\section*{Question and premises}

An oil droplet of diameter $0.5\,\mu\mathrm{m}$ floats in the purge gas of a wafer-handling chamber at temperature $T=300$ K and pressure $p=100$ kPa. I want to know how its diffusion coefficient $D$ responds when I change one thing at a time: the slip at its surface, the pressure, the radius, the temperature, the molecules of the gas, the density of the oil, or the ability of the oil to flow. For each change I first reason out the sign and a bound on the size, and then calculate the number.

My results belong to the model defined by four premises.

\begin{enumerate}
\item The droplet is a sphere of radius $a$, density $\rho$ and mass $M=4\pi a^3\rho/3$, alone in an unbounded gas in thermal equilibrium and free of external forces. Neither $a$ nor $\rho$ depends on $T$ or $p$. The sphere is rigid until the last section.
\item The gas flows as an incompressible Newtonian continuum of viscosity $\eta$, without inertia. It does not cross the surface, and it slides along it at a velocity equal to $b/\eta$ times the shear stress. This is Navier's condition with slip length $b$, and I impose it as a linear law at each value of $b/a$.
\item The friction on the droplet is that of steady flow at its instantaneous velocity, and the random force is white noise.
\item The gas is ideal and has the viscosity scaling of dilute hard spheres of mass $m$ and diameter $d$, with no dependence on pressure. I define its mean free path $\lambda$ through the viscosity and take $b$ proportional to it, with a slip coefficient $\chi$:
\end{enumerate}
\begin{equation}\label{gas}
\eta\propto\frac{\sqrt{mT}}{d^2},\qquad
\lambda=\frac{\eta}{p}\sqrt{\frac{\pi k_BT}{2m}}\propto\frac{T}{p\,d^2},\qquad b=\chi\lambda .
\end{equation}
I restrict the changes to states with $\lambda<a$, and I write $\beta=b/a$.

\section*{Friction with slip}

In the frame of the droplet the gas streams along $+z$ at speed $U$ far away. I use spherical coordinates with $\theta$ measured from $+z$. The velocity $\mathbf u$ and the excess pressure $\delta p$ obey $\nabla\cdot\mathbf u=0$ and $\nabla\delta p=\eta\nabla^2\mathbf u$. I try
\begin{equation}
\begin{aligned}
u_r&=U\cos\theta\left(1-\frac{2Aa}{r}+\frac{2Ba^3}{r^3}\right),\\
u_\theta&=-U\sin\theta\left(1-\frac{Aa}{r}-\frac{Ba^3}{r^3}\right),\\
\delta p&=-\frac{2\eta UAa\cos\theta}{r^2}.
\end{aligned}
\end{equation}
The divergence vanishes. The vorticity $\boldsymbol\omega$ has the single component $\omega_\phi=-2UAa\sin\theta/r^2$, and the momentum equation, written as $\nabla\delta p=-\eta\nabla\times\boldsymbol\omega$, holds for any $A$ and $B$. Leaving out the uniform pressure, which exerts no net force, I find the stresses at $r=a$:
\begin{equation}\label{stress}
\begin{aligned}
\sigma_{rr}&=-\delta p+2\eta\,\partial_ru_r=\frac{6\eta U}{a}(A-2B)\cos\theta,\\
\sigma_{r\theta}&=\eta\left[r\,\partial_r\frac{u_\theta}{r}+\frac{\partial_\theta u_r}{r}\right]=-\frac{6\eta U}{a}B\sin\theta .
\end{aligned}
\end{equation}
The condition $u_r=0$ at the surface gives $A=1/2+B$. Navier's condition $u_\theta=(b/\eta)\sigma_{r\theta}$ gives $1-A-B=6\beta B$. Together they fix
\begin{equation}
B=\frac{1}{4(1+3\beta)},\qquad A=\frac{3(1+2\beta)}{4(1+3\beta)} .
\end{equation}
The force along $z$ is the integral of $\sigma_{rr}\cos\theta-\sigma_{r\theta}\sin\theta$ over the surface. The integrals of $\cos^2\theta$ and $\sin^2\theta$ over the surface are $4\pi a^2/3$ and $8\pi a^2/3$, so
\begin{equation}\label{force}
F=\underbrace{8\pi\eta aU\left(\tfrac12-B\right)}_{\text{normal}}+\underbrace{16\pi\eta aUB}_{\text{shear}}=8\pi\eta aUA .
\end{equation}
The friction coefficient $\zeta=F/U$ is therefore
\begin{equation}\label{zeta}
\zeta=6\pi\eta a\,\frac{1+2\beta}{1+3\beta}.
\end{equation}
Equation~\eqref{force} shows me how slip acts. Increasing $\beta$ lowers $B$, which relieves the shear force, while the normal force grows by half of the amount relieved. At perfect slip the shear force is gone, but the gas still has to go around the sphere, and the normal force $4\pi\eta aU$ remains.

\section*{From friction to diffusion}

One Cartesian component $v$ of the droplet's velocity obeys the Langevin equation
\begin{equation}
M\dot v=-\zeta v+\xi(t),\qquad \langle\xi\rangle=0,\qquad
\langle\xi(t)\xi(t')\rangle=2\Gamma\,\delta(t-t') .
\end{equation}
With the relaxation time $\tau=M/\zeta$, the stationary solution and its variance are
\begin{equation}
v(t)=\frac1M\int_0^\infty e^{-w/\tau}\xi(t-w)\,\mathrm dw,\qquad
\langle v^2\rangle=\frac{\Gamma}{M\zeta}.
\end{equation}
Equipartition requires $\langle v^2\rangle=k_BT/M$, so $\Gamma=\zeta k_BT$. The velocity is uncorrelated with later noise, which gives $\langle v(0)v(w)\rangle=(k_BT/M)e^{-w/\tau}$ for $w\ge0$. The mean square displacement along one axis follows:
\begin{equation}\label{msd}
\langle\Delta x^2\rangle=2\int_0^t(t-w)\langle v(0)v(w)\rangle\,\mathrm dw
=\frac{2k_BT}{\zeta}\left[t-\tau\left(1-e^{-t/\tau}\right)\right].
\end{equation}
I define $D$ as the long-time limit of $\langle\Delta x^2\rangle/2t$. With Eq.~\eqref{zeta} this is the Stokes--Einstein--Sutherland relation with slip,
\begin{equation}\label{D}
D=\frac{k_BT}{\zeta}=\frac{k_BT}{6\pi\eta a}\,g(\beta),\qquad
g(\beta)=\frac{1+3\beta}{1+2\beta}.
\end{equation}
Since $g'=1/(1+2\beta)^2$ is positive, $D$ rises monotonically from $k_BT/6\pi\eta a$ for stick ($\beta=0$) to $k_BT/4\pi\eta a$ for perfect slip ($\beta\to\infty$). Slip weakens the noise along with the friction, but $D=\Gamma/\zeta^2$ contains the friction squared, so the loss of friction wins.

\section*{The reference state}

I give the gas molecules a mass of 28 amu. As assumed parameters of the model I take $\eta=1.8 \times 10^{-5}$ Pa\,s at the reference temperature, $\chi=1$ and $\rho=900\ \mathrm{kg/m^3}$. I need no value for $d$, because Eq.~\eqref{gas} lets me scale it relative to this state.

With $a=250$ nm, the slip length is $b=67.3$ nm, so that $\beta_0=0.269$ and $g(\beta_0)=1.175$. Then $\zeta=7.22 \times 10^{-11}$ kg/s, $\tau=816$ ns, and
\begin{equation}
D_0=57.4\ \mu\mathrm{m^2/s},
\end{equation}
between the stick value $48.8\ \mu\mathrm{m^2/s}$ and the perfect-slip value $73.2\ \mu\mathrm{m^2/s}$.

\section*{A rule for the response}

A parameter can reach $D$ by two routes, through the prefactor in Eq.~\eqref{D} and through $\beta$. Equation~\eqref{gas} separates them:
\begin{equation}\label{scale}
D\propto\frac{T^{1/2}d^2}{m^{1/2}a}\,g(\beta),\qquad
\beta\propto\frac{\chi T}{p\,d^2a}.
\end{equation}
The strength of the second route is the logarithmic slope
\begin{equation}
s(\beta)=\frac{\mathrm d\ln g}{\mathrm d\ln\beta}=\frac{\beta}{(1+2\beta)(1+3\beta)},\qquad
\frac1s=5+6\beta+\frac1\beta .
\end{equation}
The sum $6\beta+1/\beta$ is smallest at $\beta_*=1/\sqrt6=0.408$, so
\begin{equation}
0<s\le s_{\max}=5-2\sqrt6=0.101.
\end{equation}
My reference state has $s_0=s(\beta_0)=0.0968$, which is 96 percent of the maximum. The droplet thus sits near its greatest sensitivity to slip, and even there a change of one percent in $b$ moves $D$ by about a tenth of a percent.

Now I multiply one parameter by a factor $k$. If the prefactor contains that parameter to the power $n$ and $\beta$ contains it to the power $q$, the new slip ratio is $\beta_1=k^q\beta_0$, and the response $R=D/D_0$ obeys
\begin{equation}\label{R}
\ln R=n\ln k+\int_{\beta_0}^{\beta_1}s(\beta)\,\frac{\mathrm d\beta}{\beta}.
\end{equation}
For small changes the response exponent is $n+qs_0$. For finite changes I can bracket $R$ without doing the integral. The limits on $s$ give the upper bound
\begin{equation}\label{upper}
R_+=\begin{cases}k^{\,n+qs_{\max}},&\beta_1>\beta_0,\\ k^{\,n},&\beta_1\le\beta_0.\end{cases}
\end{equation}
For a lower bound I use the identity
\begin{equation}
\frac1{s_0}-\frac1{s(\beta)}=\frac{(\beta-\beta_0)(1-6\beta\beta_0)}{\beta\beta_0}.
\end{equation}
It shows that $s-s_0$ has the sign of $\beta-\beta_0$ as long as $\beta<1/(6\beta_0)=0.619$. The largest slip ratio I shall reach is $2\beta_0=0.539$, so the condition is met. Freezing $s$ at $s_0$ in Eq.~\eqref{R} then understates the gain when $\beta$ rises and overstates the loss when $\beta$ falls. In both directions
\begin{equation}\label{lower}
R\ge R_-=k^{\,n+qs_0}.
\end{equation}
When $q=0$ the two bounds coincide.

\section*{Predictions by reasoning}

\paragraph{More slip.} Raising $\chi$ lengthens $b$ and leaves the prefactor alone, so $n=0$ and $q=1$. The shear force is relieved and $D$ must rise. For a doubling I predict a gain between 6.94 and 7.25 percent. Because $1\le g<3/2$, no increase of $\chi$ can gain more than 27.7 percent, and removing the slip altogether loses 14.9 percent.

\paragraph{Pressure.} The viscosity does not contain $p$, so a sticking sphere would not respond at all. The whole effect comes from $\lambda\propto1/p$, with $n=0$ and $q=-1$. Pumping the chamber down raises $D$, and halving $p$ must do the same as doubling $\chi$. Doubling $p$ lowers $D$, by at most 6.49 percent.

\paragraph{Radius.} A larger droplet has more friction at fixed $\beta$, and the same slip length is a smaller fraction of its radius. Both routes lower $D$: $n=q=-1$, and the exponent is $-1-s_0=-1.10$. Doubling the radius should leave less than half of $D_0$, and halving it should more than double $D_0$.

\paragraph{Heating at fixed pressure.} Three effects compete. The thermal energy grows as $T$, the viscosity grows as $T^{1/2}$, and the slip length grows as $T$. Thus $n=1/2$ and $q=1$, and $D$ rises with exponent $1/2+s_0=0.597$. The friction $\zeta=k_BT/D$ has the exponent $1/2-s$, which is positive because $s_{\max}<1/2$. I therefore expect the warmer droplet to be harder to drag and yet to diffuse faster. I shall take $k=6/5$, which means heating to 360 K.

\paragraph{Heating in a sealed chamber.} At fixed number density $p$ grows in proportion to $T$, and $\lambda$ stays constant. The slip route closes, $q=0$, and $R=k^{1/2}$. The gain must be smaller than at fixed pressure.

\paragraph{Heavier gas molecules.} At fixed $d$, $T$ and $p$, the mass raises the viscosity as $m^{1/2}$ and cancels from the mean free path. With $n=-1/2$ and $q=0$, doubling $m$ divides $D$ by $\sqrt2$, whatever the value of $\beta_0$.

\paragraph{Larger gas molecules.} At fixed $m$, $T$ and $p$, both $\eta$ and $\lambda$ fall as $d^{-2}$. The lower viscosity speeds up diffusion and the shorter slip length slows it, so $n=2$ and $q=-2$. The bound on $s$ settles the contest: $2-2s$ is positive, with the value 1.81 in the reference state. I predict a gain, somewhat short of $k^2$.

\paragraph{Denser oil.} The density is absent from Eq.~\eqref{D}, so $R=1$. Doubling $\rho$ halves $\langle v^2\rangle$ and doubles $\tau$, and their product is $D$. At finite times there is a response. The term subtracted in Eq.~\eqref{msd} equals $\int_0^te^{-w/\tau}\,\mathrm dw$, which grows with $\tau$, so the denser droplet has the smaller mean square displacement at every $t>0$.

\section*{The calculated responses}

For each change I recompute $\eta$, $\lambda$ and $b$ from Eq.~\eqref{gas} and insert them in Eq.~\eqref{D}. The table sets the resulting $R$ between the bounds of Eqs.~\eqref{lower} and \eqref{upper}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Parameter & $k$ & $\beta_1$ & $R_-$ & $R$ & $R_+$\\
\hline
$\chi$ & 2 & 0.539 & 1.0694 & 1.0717 & 1.0725\\
$p$ & 2 & 0.135 & 0.9351 & 0.9413 & 1\\
$p$ & 1/2 & 0.539 & 1.0694 & 1.0717 & 1.0725\\
$a$ & 2 & 0.135 & 0.4675 & 0.4707 & 1/2\\
$a$ & 1/2 & 0.539 & 2.1388 & 2.1434 & 2.1451\\
$T$, fixed $p$ & 6/5 & 0.323 & 1.1150 & 1.1153 & 1.1158\\
$T$, sealed & 6/5 & 0.269 & 1.0954 & 1.0954 & 1.0954\\
$m$ & 2 & 0.269 & 0.7071 & 0.7071 & 0.7071\\
$d$ & 6/5 & 0.187 & 1.3901 & 1.3923 & 1.4400\\
\hline
\end{tabular}
\end{center}

Every sign is as predicted, and every $R$ lies in its bracket. The largest excess of $R$ over $R_-$ is 0.67 percent, so the single number $s_0$ predicts all these ratios to better than one percent.

The pressure response is asymmetric. Halving $p$ gives $\ln R=0.0693$, while doubling it gives $\ln R=-0.0605$. Equation~\eqref{R} explains the difference: the interval from $\beta_0$ to $2\beta_0$ contains the maximum of $s$ at $\beta_*$, whereas the interval down to $\beta_0/2$ leads away from it. The two radius rows repeat these slip factors, multiplied by the factor $1/k$ of a sticking sphere.

The plot below shows $D$ against pressure at $T=300$ K and $a=250$ nm, with the other parameters at their reference values, together with $D_0R_-$ and $D_0R_+$. Below the reference pressure of 100 kPa the three curves nearly coincide, because $s$ stays close to its maximum. Above it the slip route fades, and $D$ levels off toward the stick value of $48.8\ \mu\mathrm{m^2/s}$ while the power law $D_0R_-$ keeps falling.

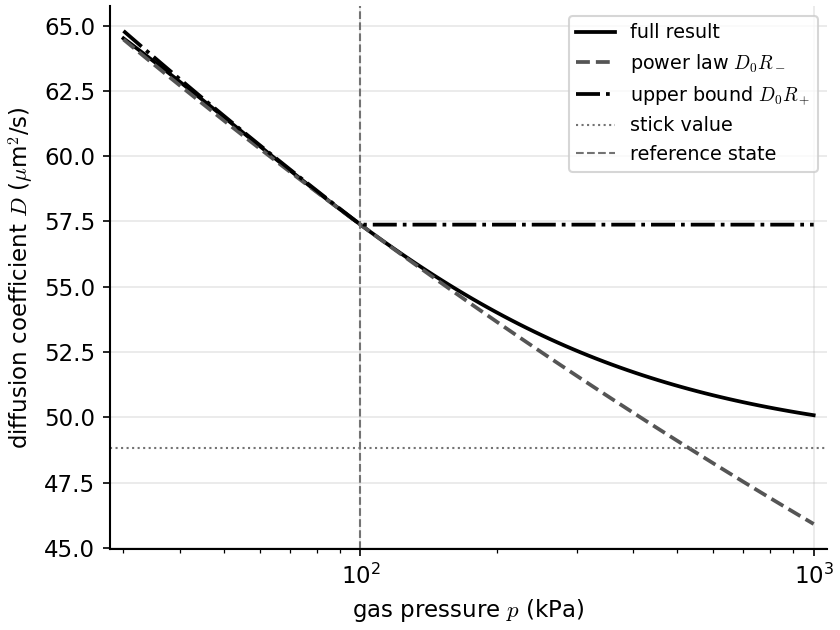

Heating at fixed pressure raises the friction by 7.60 percent and still raises $D$ by 11.5 percent. In the sealed chamber the gain is 9.54 percent. The ratio of the two responses is the contribution of the longer slip length.

For the doubled density, Eq.~\eqref{msd} gives a mean square displacement that is 0.579 times the reference value when $t$ equals the reference relaxation time. After 100 such times the ratio is 0.990, on its way to the predicted limit of 1.

I can also turn the question around and ask which pressure raises $D$ by 5 percent. The power law \eqref{lower} suggests 60.4 kPa, and since it understates the gain, a somewhat higher pressure should suffice. Solving $g(\beta_1)=G$ with $G=R\,g(\beta_0)$, and using $\beta\propto1/p$, I obtain
\begin{equation}
\beta_1=\frac{G-1}{3-2G}=0.439,\qquad p_1=p\,\frac{\beta_0}{\beta_1}=61.3\ \mathrm{kPa}.
\end{equation}

\section*{Letting the oil flow}

My last change replaces the rigid interior by an incompressible Newtonian liquid of viscosity $\eta_o$, also in creeping flow. I assume that a uniform surface tension keeps the droplet spherical, so the shear stress is continuous across the surface. The gas now drags the oil surface along, and this motion adds to the sliding of the gas over the oil. I expect it to act as extra slip and to raise $D$, by an amount that is of order $\eta/\eta_o$ when that ratio is small.

The interior solution that is regular at the centre and has no radial velocity at $r=a$ is
\begin{equation}
u_r^o=-W\cos\theta\left(1-\frac{r^2}{a^2}\right),\qquad
u_\theta^o=W\sin\theta\left(1-\frac{2r^2}{a^2}\right),
\end{equation}
with pressure $10\eta_oWr\cos\theta/a^2$ plus a constant. At the surface its velocity is $u_\theta^o=-W\sin\theta$ and its shear stress is $-3\eta_oW\sin\theta/a$. Equating this stress to $\sigma_{r\theta}$ of Eq.~\eqref{stress} gives $u_\theta^o=a\sigma_{r\theta}/3\eta_o$. Navier's condition now applies to the relative velocity, $u_\theta-u_\theta^o=(b/\eta)\sigma_{r\theta}$, and so
\begin{equation}
u_\theta=\frac{\sigma_{r\theta}}{\eta}\left(b+\frac{a\eta}{3\eta_o}\right).
\end{equation}
This is the boundary condition I have already solved, with $\beta$ replaced by $\beta+\epsilon$, where $\epsilon=\eta/3\eta_o$. Equation~\eqref{D} yields
\begin{equation}
R-1=\frac{\epsilon}{(1+3\beta_0)(1+2\beta_0+2\epsilon)}<\frac{s_0\,\epsilon}{\beta_0}.
\end{equation}
The sign is positive, as I expected. For an assumed oil viscosity $\eta_o=0.05$ Pa\,s I find $\epsilon=1.20 \times 10^{-4}$ and $R-1=4.313 \times 10^{-5}$, just under the bound $4.314 \times 10^{-5}$. This is less than a thousandth of the gain from halving the pressure. To match that gain, the interior flow would have to supply $\epsilon=\beta_0$, which requires $\eta_o=\eta/3\beta_0$: a liquid with 1.24 times the viscosity of the gas.